How do I get the carrier-lifetime limit for Raman gain, with an error bar, from a guide that shows no gain?

Question

I pump a silicon waveguide continuously at 1900 nm and send a weak probe along it at the Stokes wavelength. At a point z where the pump intensity is I and the Stokes intensity is Iₛ, I have two local rates: the net Stokes gain g = d(ln Iₛ)/dz and the pump attenuation k = −d(ln I)/dz. All readings below are made up for this exercise and rounded as data are.

I (MW/cm²)    g (cm⁻¹)    k (cm⁻¹)
0             -0.201      0.221
20            -0.090      0.271
40            -0.087      0.410
60            -0.185      0.628
80            -0.386      0.934

The first row is the limit of vanishing pump. Each rate has an independent standard error s = 0.002 cm⁻¹, rounding included.

In a separate run I hold the pump at 80 MW/cm², cut it off at t = 0 and read the Stokes loss in excess of its dark value. I get y₁ = 0.64 cm⁻¹ at t₁ = 0.5 ns and y₂ = 0.19 cm⁻¹ at t₂ = 3.0 ns, each with an independent standard error s′ = 0.01 cm⁻¹.

The gain is negative in every row. Would some other pump intensity make it positive? If not, how short must the carrier lifetime be, and how well do these data fix that limit? I don't know the Raman coefficient, the two-photon coefficient or the carrier cross-section, and my intensity scale may be off by a constant factor.

Answer

Your Stokes readings fix the ratio of the lifetime to its limit, and the two decay readings turn that ratio into a time. The pump readings then separate the individual coefficients. The intensity scale cancels from the limit, as shown in section 6.

1. The model

Intensities are powers divided by one effective area, over which light and carriers are taken as uniform. The temperature is fixed, and all coefficients are independent of position, intensity and carrier density. The Stokes wave is treated to lowest order in Iₛ, so it neither depletes the pump nor generates carriers. Four-wave mixing is left out. The coefficients inferred below belong to this model guide and its made-up readings.

Two compiled values for silicon at 300 K decide which absorption processes to include: the band gap, 1.12 eV (Wing 2021), and the transverse optical phonon wavenumber, 517 cm⁻¹ (Ioffe Institute), which I take as the Raman shift. The pump photon has energy ħω = 0.653 eV. The Stokes photon has 0.588 eV, corresponding to 2107 nm. Each lies below the gap. Two pump photons carry 1.31 eV, and a pump photon with a Stokes photon carries 1.24 eV. Both sums exceed the gap, so the model includes two-photon absorption for both pairs.

Define the two-photon coefficient b by its contribution −bI² to dI/dz for the pump alone. With the field scaled so that |E|² is an intensity, take this loss to come from a term −(b/2)|E|²E in dE/dz, with the same b at both frequencies. Put E = Eₚ + Eₛ exp(iφ), where the relative phase φ runs at the difference frequency. The part of |E|²E proportional to exp(iφ) has the amplitude

(2|Eₚ|² + |Eₛ|²)Eₛ.

A weak Stokes wave therefore loses intensity by two-photon absorption at the rate 2bI per unit length.

Each absorbed pair of pump photons removes the energy 2ħω and makes one electron–hole pair. If pairs disappear with a single lifetime τ, their density N obeys

dN/dt = bI²/(2ħω) − N/τ,   (1)

and under a continuous pump it settles at N = τbI²/(2ħω).

Let gR be the Raman coefficient, defined so that stimulated scattering adds gR·I to g. Let a be the linear loss and σ the absorption cross-section per pair, both at the Stokes wavelength, and let aₚ and σₚ be their counterparts at the pump wavelength. Take a, b, σ and τ as positive. Adding the contributions gives g = gR·I − 2bI − a − σN and k = aₚ + bI + σₚN. In the steady state these become

g(I) = −a + GI − qI²,   with G = gR − 2b and q = στb/(2ħω),   (2)

k(I) = aₚ + bI + [σₚτb/(2ħω)]I².   (3)

2. The lifetime bound

If G ≤ 0, no term of (2) is positive and the first is negative, so there is no gain at any intensity. If G > 0, complete the square:

g(I) = G²/(4q) − a − q[I − G/(2q)]².

The peak lies at Iₒₚₜ = G/(2q), and its height is

gₘₐₓ = G²/(4q) − a = a(1/r − 1),   where r = 4aq/G².   (4)

The peak is positive when r < 1 and not otherwise. Since q is proportional to τ, we can write r = τ/τc. Inserting G and q from (2) identifies τc and gives the bound: a weak Stokes wave has local net gain at some pump intensity if and only if

gR > 2b   and   τ < τc = ħω(gR − 2b)²/(2abσ).   (5)

Here ħω and b refer to the pump, while a and σ refer to the Stokes wave.

The local statement also limits a whole guide. Over a length L,

ln[Iₛ(L)/Iₛ(0)] = ∫ g dz ≤ gₘₐₓL,

whatever the pump profile. If r ≥ 1, no choice of length or launched power gives net amplification.

For the inverse problem, the useful form is (4). The ratio τ/τc is built from the three coefficients of the parabola g(I), and those can be read from your second column.

3. Fitting the Stokes readings

Write x = I/ΔI with ΔI = 20 MW/cm², and call the readings g₀ to g₄ for x = 0 to 4. Then

g = −a + Ax − Cx²,   with A = GΔI and C = qΔI².

The errors are equal and independent, so I use unweighted least squares. The polynomials 1, x − 2 and x² − 4x + 2 take on your five points the values

(1, 1, 1, 1, 1),   (−2, −1, 0, 1, 2),   (2, −1, −2, −1, 2).

These vectors are mutually orthogonal, with squared lengths 5, 10 and 14. In the expansion

g = m₀ + m₁(x − 2) + m₂(x² − 4x + 2),

each least-squares amplitude is therefore the projection of the data on its own vector:

m₀ = (g₀ + g₁ + g₂ + g₃ + g₄)/5 = -0.1898 cm⁻¹,
m₁ = (−2g₀ − g₁ + g₃ + 2g₄)/10 = -0.0465 cm⁻¹,
m₂ = (2g₀ − g₁ − 2g₂ − g₃ + 2g₄)/14 = -0.0518 cm⁻¹.

Collecting powers of x gives

a = −m₀ + 2m₁ − 2m₂,   A = m₁ − 4m₂,   C = −m₂.   (6)

I write δX for a small change of a quantity X and u(X) for its standard error. A ± sign denotes one standard error, and nonlinear functions are propagated to first order.

Two linear combinations of the readings have a covariance equal to s² times the scalar product of their weight vectors. Hence m₀, m₁ and m₂ are uncorrelated, with variances s²/5, s²/10 and s²/14. Any quantity with δX = w₀δm₀ + w₁δm₁ + w₂δm₂ then has

u(X)² = s²(w₀²/5 + w₁²/10 + w₂²/14).   (7)

Applied to (6), this gives u(a)² = (31/35)s², u(A)² = (87/70)s² and u(C)² = s²/14. The results are

a = 0.2004 ± 0.0019 cm⁻¹,
G = 8.03 ± 0.11 cm/GW,
q = 129.5 ± 1.3 cm³/GW².

The sum of squared residuals divided by s² is χ² = 0.91. With five readings and three parameters its expectation value is 2, so the scatter about the parabola is no larger than your stated error predicts.

Since G is positive, the first condition in (5) is met. The second fails: (4) gives r = 1.608, and the peak, at Iₒₚₜ = 31.0 MW/cm², is gₘₐₓ = -0.0758 cm⁻¹.

4. How firm is the absence of gain?

When the data change, the peak moves in both height and position. The slope of g vanishes there, so the shift of position does not affect the height to first order. What remains is the change of the fitted curve at fixed xₒₚₜ = A/(2C) = 1.55:

δgₘₐₓ = δm₀ + (xₒₚₜ − 2)δm₁ + (xₒₚₜ² − 4xₒₚₜ + 2)δm₂.

Equation (7) gives u(gₘₐₓ) = 0.0013 cm⁻¹. The peak lies 56 standard errors below zero, which answers your first question: within the model, no other pump intensity gives gain.

For the ratio r = 4aC/A², logarithmic differentiation and (6) give

δr/r = δa/a + δC/C − 2δA/A
     = −(1/a)δm₀ + (2/a − 2/A)δm₁ + (8/A − 2/a − 1/C)δm₂.   (8)

The three weights are −4.99 cm, −2.47 cm and 20.5 cm. Putting them into (7) gives u(r)/r = 1.2 %, or

τ/τc = r = 1.608 ± 0.019.

Adding the three terms in the first line of (8) in quadrature would give 3.1 %, too large by a factor of 2.6. That sum omits the covariances of a, A and C. For example, A and C both contain m₂, so their covariance is (2/7)s² and their correlation coefficient is 0.96. An error that steepens the initial rise of the parabola tends to increase its curvature too, and these two changes enter r with opposite signs.

5. The lifetime and its limit

Once the pump is off, the terms gR·I and 2bI vanish and the excess Stokes loss is y = σN. By (1) it decays as exp(−t/τ), so

τ = (t₂ − t₁)/ln(y₁/y₂).

Taking the times as error-free and differentiating,

δτ/τ = −[τ/(t₂ − t₁)](δy₁/y₁ − δy₂/y₂),

u(τ)/τ = [τs′/(t₂ − t₁)]√(1/y₁² + 1/y₂²).   (9)

This gives τ = 2.06 ± 0.09 ns, a relative error of 4.5 %.

The height of the decay curve has not been used yet, and it checks that the curvature of g(I) comes from the carriers. Extrapolating to the moment of cut-off,

ln y(0) = (t₂ ln y₁ − t₁ ln y₂)/(t₂ − t₁),

so y(0) has the relative error [s′/(t₂ − t₁)]√(t₂²/y₁² + t₁²/y₂²). The result is y(0) = 0.816 ± 0.018 cm⁻¹. The steady-state fit predicts the carrier loss at x = 4 to be 16C = 0.829 ± 0.009 cm⁻¹. The two differ by less than their combined standard error.

The limit is τc = τ/r. The decay run and the Stokes readings are independent, so

[u(τc)/τc]² = [u(τ)/τ]² + [u(r)/r]²,   (10)

and

τc = 1.28 ± 0.06 ns.

The lifetime has to fall by more than 38 % for gain to appear. That fraction is 1 − 1/r and needs no decay data. The limit in nanoseconds does need them, and they supply 93 % of its variance.

6. Errors shared by all readings

Suppose that every true intensity is f times the quoted one. The true coefficients are then G/f, b/f and q/f², while a and τ are unchanged. In r = 4aq/G² the factor f² cancels, so r and τc are unaffected. The height gₘₐₓ is unaffected too, and Iₒₚₜ is multiplied by f. The individual coefficients gR = G + 2b and σ = 2ħωq/(τb) are each divided by f, as b is. An unknown constant coupling efficiency or effective area thus spoils these three coefficients and leaves the bound intact.

A common offset in g does affect the bound. Suppose that all five Stokes readings are too high by ε. The weights in m₁ and in m₂ each sum to zero, so those amplitudes are unchanged, while m₀ rises by ε. The fitted a is then too low by ε, and to first order

δr/r = −ε/a,   δτc/τc = +ε/a.

The decay readings are differences from the dark value, so the offset drops out of them. An assumed baseline uncertainty of 0.01 cm⁻¹, independent of the other errors, contributes 5.0 % to τc. Combined with (10), it raises the relative error from 4.7 % to 6.8 %.

Neither a scale factor nor an offset shows up in χ², because each turns a parabola into another parabola with the same residuals. The true peak is gₘₐₓ − ε, so an offset could hide real gain if the readings were all too low by more than 0.076 cm⁻¹. In what follows I take f = 1 and ε = 0.

7. The separate coefficients

Equation (3) is a parabola on the same five intensities, so the projections of section 3 apply to the k column as well. Call the resulting amplitudes n₀, n₁ and n₂; this fit has χ² = 1.3. Its linear coefficient gives

b = (n₁ − 4n₂)/ΔI = 0.47 ± 0.11 cm/GW,

where u(b) = s√(87/70)/ΔI is the same as u(G). The relative error is 24 %, far larger than that of G, because b is far smaller than G. At the highest intensity, two-photon absorption itself accounts for 4.0 % of the pump attenuation.

The two columns are independent, so gR = G + 2b has the variance u(G)² + 4u(b)² = 5u(b)²:

gR = 8.98 ± 0.25 cm/GW.

From the definition of q,

bσ = 2ħωq/τ = 1.32 × 10⁻¹⁷ cm³/GW.

The relative errors of q and τ add in quadrature to 4.6 % for this product. Dividing by b gives σ = 2.8 × 10⁻¹⁷ cm². Moving b up or down by one standard error at fixed bσ takes σ from 2.3 × 10⁻¹⁷ cm² to 3.6 × 10⁻¹⁷ cm².

The large errors of b and σ do not reach τc. Equation (5) contains a and the two combinations gR − 2b and bσ, and all three were found without the pump column. An error in b moves the inferred gR and σ in just the way that keeps both combinations fixed. To see what ignoring this would cost, differentiate (5):

δτc/τc = 2δgR/G − (1 + 4b/G)δb/b − δσ/σ − δa/a.   (11)

Treating these four terms as independent, with the first-order error of σ obtained from those of bσ and b, would give 38 % in place of the 4.7 % from (10).

The same argument covers the premise of equal two-photon coefficients. If the pump–Stokes pair has its own coefficient bₓ, then G = gR − 2bₓ, while q still contains the pump's b. The fitted r and τc keep their values, and the inferred Raman coefficient becomes G + 2bₓ.

8. What would give gain

Suppose the lifetime is reduced to an assumed τ′ = 1.0 ns, with a, gR, b and σ unchanged. Put ρ = τ′/τ. Then q becomes ρq, and r becomes r′ = τ′/τc = 0.78. The new peak lies at I′ = G/(2ρq) = 64 MW/cm², and the roots of (2) are

I = I′[1 ± √(1 − r′)],

where this ± labels the two roots. The model predicts gain between 34 and 94 MW/cm². As τ′ rises to τc, this window shrinks to the single intensity 2a/G = 50 MW/cm².

Shortening the lifetime reduces only the curvature q in (2), so the peak of g(I) rises and moves to higher intensity, as the plot shows for three lifetimes with a and G held at their fitted values. The parabola through your readings, with τ = 2.06 ns, stays below zero, and the one for τc = 1.28 ns just touches it. The curve for τ′ = 1.0 ns lies above zero between the two roots, beyond which carrier absorption makes the net gain negative again.

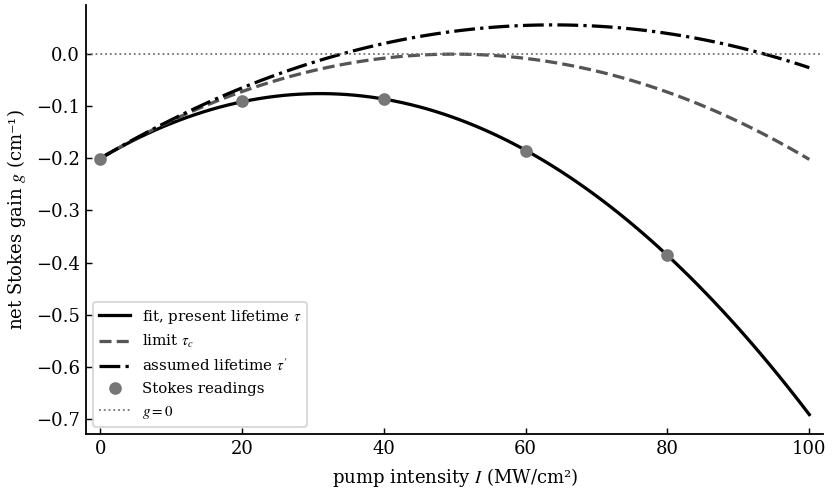

The new peak height is g′ = a(τc/τ′ − 1). To find its error, vary −a + Ax − ρCx² at fixed x′ = I′/ΔI, as in section 4. With τ′ prescribed, δρ/ρ = −δτ/τ, so

δg′ = δm₀ + (x′ − 2)δm₁ + (ρx′² − 4x′ + 2)δm₂ + ρCx′²δτ/τ.

Using (7) for the first three terms and (9) for the independent last term gives

g′ = 0.056 ± 0.012 cm⁻¹.

You can also keep τ and raise the limit. By (4), gain appears at the present lifetime if the linear Stokes loss is brought below G²/(4q) = 0.125 cm⁻¹.

Reducing two-photon absorption raises the limit as well. By (11), at fixed gR, σ and a, the logarithmic slope of τc with respect to b is −(1 + 4b/G) = -1.24. The first term comes from making fewer carriers, and the second from the smaller direct loss of the Stokes wave. Halving b multiplies τc by

2(gR − b)²/(gR − 2b)² = 2(1 + b/G)²,

which is 2.24 at the fitted values and exceeds 2 for any positive b and G. Your r is below 2, so halving b would open a window of local gain at the present lifetime, wherever b lies within its error bar.